The second virial coefficient as a Laplace transform

Lecturer: Take a classical one-component gas whose potential energy is a sum of spherically symmetric, temperature-independent pair potentials u(r). Write β = 1/(kT), with k Boltzmann's constant. At number density n the pressure P has the virial expansion βP = n + B₂n² + B₃n³ + …. With the Mayer function f(r) = exp(−βu(r)) − 1, the cluster expansion gives

B₂(T) = −2π ∫₀^∞ f(r) r² dr,   (1)

a volume per molecule.

Student: Without conditions on u, that integral need not converge.

Lecturer: We impose three. First, u is piecewise continuous and tends to +∞ as r → 0; a hard core is allowed, and values at isolated points are disregarded. Second, u has a single well: it does not increase up to a radius r_m, where it reaches its minimum −ε, and it does not decrease beyond r_m. A nonincreasing potential without a well is admitted as the case ε = 0. Third, |u| ≤ C/r^p at large r, with constants C and p > 3. Then f is bounded and falls at least as fast as 1/r^p, so (1) converges at every T > 0.

Problem 1. Rewrite B₂ as an integral over the pair energy.

Solution.

Lecturer: For an energy level φ > −ε, let r_in(φ) be the radius at which the descending branch of u passes φ. For −ε < φ < 0, let r_out(φ) be the radius at which the ascending branch passes φ. If a branch jumps across the level, take the radius of the jump.

Student: Substituting φ = u(r) needs du/dr, which does not exist at a jump. And on a plateau your radius is ambiguous.

Lecturer: The plateau levels form a countable set, which contributes nothing to an integral over φ. We avoid the derivative by writing the Mayer function itself as an integral:

−f(r) = β ∫ exp(−βφ) dφ over 0 < φ < u(r), where u(r) > 0,

−f(r) = −β ∫ exp(−βφ) dφ over u(r) < φ < 0, where u(r) < 0.

Insert these into (1). In each of the two regions the integrand has one sign, so Tonelli's theorem lets us integrate over r first. Which radii contribute at a fixed φ?

Student: For φ > 0, those with u(r) > φ, that is r < r_in. The integral of r² over them is r_in³/3. For φ < 0, those with u(r) < φ, that is r_in < r < r_out. They give (r_out³ − r_in³)/3, with a minus sign in front.

Lecturer: Adding the two parts gives

B₂(T) = (2π/(3kT)) ∫ Δ(φ) exp(−φ/kT) dφ over −ε < φ < ∞,   (2)

where

Δ(φ) = r_in³ for φ > 0,
Δ(φ) = r_in³ − r_out³ = −W(φ) for −ε < φ < 0.   (3)

We call W = r_out³ − r_in³ the well width function. The volume of the shell in which u lies below φ is 4πW/3.

Student: If the attractive tail extends to infinity, W diverges as φ rises to zero.

Lecturer: The third condition bounds r_out³ by (C/|φ|)^(3/p) near φ = 0, and that singularity is integrable because p > 3. At large φ, Δ is bounded because r_in does not increase. Hence (2) converges absolutely for every β > 0.

Problem 2. Two potentials obeying the three conditions have the same B₂ throughout an interval of temperatures. What must they have in common? As an example, find the potential with B₂ = Gβ^(1/4), where G is a positive constant.

Solution.

Student: Equation (2) is not yet a Laplace transform. Its lower limit is −ε, and the two potentials might have different depths.

Lecturer: Set Δ = 0 below −ε, choose an energy ε₀ larger than both depths, and put E = φ + ε₀. For either potential,

3B₂ exp(−βε₀)/(2πβ) = ∫₀^∞ Δ(E − ε₀) exp(−βE) dE.   (4)

The right side is a Laplace transform, analytic for Re β > 0. Two such functions that agree on a real interval agree throughout that half-plane, by the identity theorem. Lerch's uniqueness theorem then makes the two functions Δ equal almost everywhere. Conversely, by (2), equal functions Δ give equal B₂ at every temperature. Knowing B₂ on an interval is therefore equivalent to knowing Δ.

Student: Then B₂ fixes the whole repulsive branch, since Δ contains r_in.

Lecturer: It fixes the part with u > 0. There r_in = Δ^(1/3), and inverting this monotonic function recovers u(r). It also fixes ε, because −ε is the level below which Δ vanishes. But between the zero of u and r_m the force is still repulsive while the energy is negative, and at those levels Δ supplies the difference r_out³ − r_in³ and neither radius separately.

For the example, use ∫₀^∞ φ^(−1/4) exp(−βφ) dφ = Γ(3/4) β^(−3/4), where Γ is the gamma function. Equation (2) returns Gβ^(1/4) if

Δ = Dφ^(−1/4) for φ > 0 and Δ = 0 for φ < 0, with D = 3G/(2πΓ(3/4)).

Student: By uniqueness there is no well, and r³ = Dφ^(−1/4) inverts to u = D⁴/r¹². So in this case B₂ determines the potential completely.

Problem 3. Construct different potentials with the same B₂ at all temperatures.

Solution.

Student: You have shown that one formula for the inversion leaves a gap. I want to see two potentials that fit into it.

Lecturer: For −ε < φ < 0, add the same function s(φ) to r_in³ and to r_out³, and leave the positive-energy part alone. W is unchanged. Any s for which the shifted branches still describe a potential obeying the three conditions therefore leaves B₂ unchanged.

For an explicit family, take a hard core of diameter σ and define

x = (r/σ)³,   b₀ = 2πσ³/3,   t = βε,

so that 2πr² dr = b₀ dx. Let u fall linearly in x from 0 at x = 1 to −ε at x = x_m, rise linearly in x to 0 at x = L, and vanish beyond. Here 1 < x_m < L. At the level φ = −ηε, with 0 < η < 1, the two branches lie at

x_in = 1 + (x_m − 1)η,   x_out = L − (L − x_m)η.

Student: Their difference is (L − 1)(1 − η), and x_m has dropped out.

Lecturer: So W = σ³(L − 1)(1 − η), while Δ = σ³ for φ > 0. Integration by parts gives t ∫₀¹ (1 − η) exp(tη) dη = (exp(t) − 1)/t − 1, and (2) becomes

B₂ = b₀{1 − (L − 1)[(exp(t) − 1)/t − 1]}.   (5)

The minimum can sit anywhere between x = 1 and x = L. Take two members of the family with different x_m. At a separation between their minima, one exerts an attractive force and the other a repulsive force, yet they have the same B₂ at every temperature.

Problem 4. Find B₂ as T → 0 for a well with a harmonic bottom, and check the result on the Lennard-Jones potential.

Solution.

Lecturer: Now measure the energy from the bottom of the well, E = φ + ε, with ε > 0. Suppose that W ∼ KE^ν as E → 0, with constants K > 0 and ν ≥ 0; the sign ∼ means that the ratio of the two sides tends to 1. Equation (2) reads

B₂ = (2πβ/3) exp(βε) ∫₀^∞ Δ(E − ε) exp(−βE) dE.

Replacing Δ by −KE^ν and using ∫₀^∞ E^ν exp(−βE) dE = Γ(ν + 1)/β^(ν+1) gives

B₂ ∼ −(2π/3) K Γ(ν + 1) (kT)^ν exp(ε/kT) as T → 0.   (6)

Student: You used the form at the bottom for all energies, including the core and the singularity at φ = 0.

Lecturer: Choose a relative tolerance, and an energy E₀ < ε below which W agrees with KE^ν to that tolerance. Fix some β₀ > 0. For β > β₀, the integral above E₀ is bounded in magnitude by exp(−(β − β₀)E₀) times the finite integral of |Δ| exp(−β₀E). It vanishes exponentially, as does the integral of KE^ν exp(−βE) above E₀, whereas the term we kept falls as a power of β. Since the tolerance is arbitrary, (6) follows.

For a harmonic bottom, let u be twice continuously differentiable near r_m, with κ = u″(r_m) > 0. Then E ∼ κ(r − r_m)²/2, so the branches lie at r_m ± √(2E/κ) to leading order, and

W ∼ 3r_m² · 2√(2E/κ) = 6r_m² √(2E/κ).

Thus ν = 1/2 and K = 6r_m² √(2/κ). With Γ(3/2) = √π/2,

B₂ ∼ −2π r_m² √(2πkT/κ) exp(ε/kT) as T → 0.   (7)

Student: That contains r_m, which you have just told me B₂ cannot fix.

Lecturer: It contains ε and the single combination r_m²/√κ. Two wells with harmonic bottoms and the same B₂ must share these two quantities, but (7) does not separate r_m from κ.

The Lennard-Jones potential is u = 4ε[(σ/r)¹² − (σ/r)⁶], where σ now denotes the zero of u; we keep b₀ = 2πσ³/3. The equation u = φ is quadratic in (σ/r)⁶. With q = √(1 + φ/ε), its solutions are

r_in³ = σ³ √(2/(1 + q)),   r_out³ = σ³ √(2/(1 − q)),

the second for q < 1. The minimum has r_m⁶ = 2σ⁶ and κ = 72ε/r_m², so (7) becomes

B₂ ∼ −b₀ √(π/(2t)) exp(t).   (8)

Student: A limit does not tell me how fast it is approached.

Lecturer: Expand the width: W = √2 σ³(q + 5q³/8 + …), with q² = E/ε. Integrating term by term, the second term multiplies (8) by 1 + (5/8)Γ(5/2)/(Γ(3/2)t) = 1 + 15/(16t). Let Q be the full integral (2), evaluated numerically with these branches, divided by the right side of (8):

t = 5:   Q = 1.329,   1 + 15/(16t) = 1.188
t = 10:   Q = 1.123,   1 + 15/(16t) = 1.094
t = 20:   Q = 1.052,   1 + 15/(16t) = 1.047
t = 40:   Q = 1.025,   1 + 15/(16t) = 1.023

Down the list, Q falls toward 1 and its distance from the two-term expression shrinks.

The ratio Q, which depends on t alone, is plotted together with the two-term expression and the limiting value 1. It passes through a maximum at small t, which the two-term expression lacks, and then approaches that expression from above. The limit itself is approached slowly: at t = 40, Q still exceeds 1 by 2.5 percent.

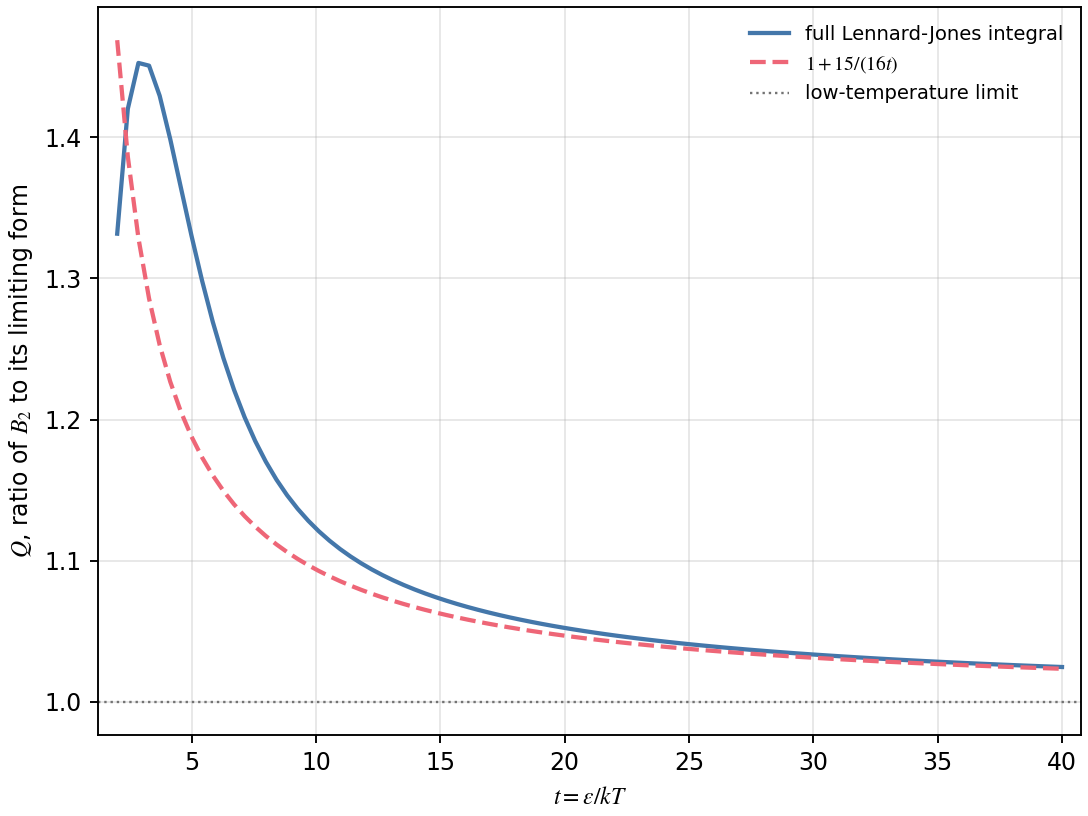

Problem 5. A model process gas has a square-well potential: u = +∞ for r < σ, u = −ε for σ < r < λσ, and u = 0 beyond. The assumed parameters are σ = 0.35 nm, λ = 1.5 and ε/k = 100 K. Find Δ and B₂, check B₂ against (1), and find the temperature at which B₂ vanishes.

Solution.

Student: This potential is nothing but jumps and plateaus. No level between −ε and 0 is a value of u, and neither is any finite positive level.

Lecturer: The derivation in Problem 1 used the regions where u lies above or below a level, and those exist. The inner jump crosses every level above −ε, so r_in = σ. The outer jump crosses every level between −ε and 0, so r_out = λσ. Therefore Δ is a step function:

Δ = 0 for φ < −ε,
Δ = −(λ³ − 1)σ³ for −ε < φ < 0,
Δ = σ³ for φ > 0.

The integral of β exp(−βφ) is 1 over the positive levels and exp(βε) − 1 over the levels of the well. Equation (2) gives

B₂ = b₀[1 − (λ³ − 1)(exp(βε) − 1)].   (9)

Student: In (1), f = −1 inside the core, which contributes b₀. In the well f = exp(βε) − 1, and 2π∫r² dr over the well is b₀(λ³ − 1). That reproduces (9). But can I get the steps back from B₂?

Lecturer: Rearrange (9) as

3B₂/(2πβ) = −(λ³ − 1)σ³ exp(βε)/β + λ³σ³/β.

A unit step that switches on at φ₀ has the transform exp(−βφ₀)/β. The first term is thus a step of −(λ³ − 1)σ³ at φ = −ε, and the second a step of +λ³σ³ at φ = 0. Above zero they add to σ³, as required.

Student: At low temperature (9) gives B₂ ∼ −b₀(λ³ − 1) exp(ε/kT). The factor √T of (7) is missing.

Lecturer: A flat bottom violates the premise κ > 0. Its width is finite already at E = 0, so ν = 0 and K = (λ³ − 1)σ³, and (6) gives your expression. The wells of Problem 3 have ν = 1 and K = (L − 1)σ³/ε, for which (6) gives −b₀(L − 1) exp(t)/t, in agreement with (5). The power of T records how the well opens above its bottom.

For the model gas, the positive levels contribute b₀ = 0.0898 nm³ at every temperature. The levels of the well add a negative amount:

T = 150 K:   well part -0.2021 nm³,   B₂ = -0.1123 nm³
T = 300 K:   well part -0.0844 nm³,   B₂ = 0.0054 nm³
T = 600 K:   well part -0.0387 nm³,   B₂ = 0.0511 nm³

The two parts cancel when exp(βε) = λ³/(λ³ − 1). This defines the Boyle temperature,

T_B = (ε/k)/ln[λ³/(λ³ − 1)] = 285 K.

Since (9) increases with T, the model's B₂ is negative below T_B and positive above it.

Problem 6. Find a second potential with the same B₂ as this model gas, and decide whether the two gases have the same equation of state.

Solution.

Student: A rectangular well leaves no freedom. Its depth and width are both fixed by the steps of Δ.

Lecturer: Its position is free: take a constant shift s. Keep the hard core, put u = −ε in a shell R₁ < r < R₂ with R₁ > σ, and put u = 0 elsewhere outside the core. This potential still obeys the three conditions, and it has the same Δ if

R₂³ − R₁³ = (λ³ − 1)σ³.

Choose R₁ = 2σ, so that R₂³ = (7 + λ³)σ³. The original well runs from 0.35 nm to 0.525 nm. Its twin runs from 0.700 nm to 0.763 nm, with a radial thickness of 0.0634 nm instead of 0.175 nm. Both give (9), the same three values listed above, and the same T_B.

Student: Then the pressure cannot tell them apart.

Lecturer: At order n² it cannot. At the next order, for pairwise additive forces, the cluster expansion gives

B₃ = −(1/3) ∫∫ f(r₁₂) f(r₁₃) f(r₂₃) d³r₂ d³r₃,

where molecule 1 is held fixed and r₁₂, r₁₃, r₂₃ are the three separations. Write f = −H + AS, where H is 1 inside the core and 0 elsewhere, S is 1 inside the well and 0 elsewhere, and A = exp(βε) − 1. Then B₃ is a polynomial in A of degree at most three. Its constant term involves three factors H and is the same for both gases.

The linear term has one factor S and two factors −H. There are three equivalent places for S, which cancel the factor 1/3, so the term is

−A ∫ S(r) V(r) 4πr² dr.

Here V(r) is the volume available to a third molecule within a distance σ of both others, the overlap of two spheres of radius σ with centres r apart. For r < 2σ it consists of two caps, each equal to the integral of π(σ² − z²) over r/2 < z < σ. Hence

V(r) = (4πσ³/3)[1 − 3r/(4σ) + r³/(16σ³)] for r < 2σ,

and V = 0 for r ≥ 2σ.

Student: The twin's well lies beyond 2σ, so its linear term vanishes. For the original well, with 1 < λ ≤ 2, I integrate a positive function from σ to λσ and get the linear term

−(b₀²/8)(λ⁶ − 18λ⁴ + 32λ³ − 15)A,

which is −1.66 b₀²A for the assumed λ.

Lecturer: The difference of the two third coefficients is therefore A times a polynomial of degree at most two whose constant term is not zero. It can vanish for at most two positive values of A, and A is a monotonic function of T. The square well and its twin have the same step function Δ and the same B₂ at every temperature, while their equations of state differ at order n³ at all temperatures with at most two exceptions.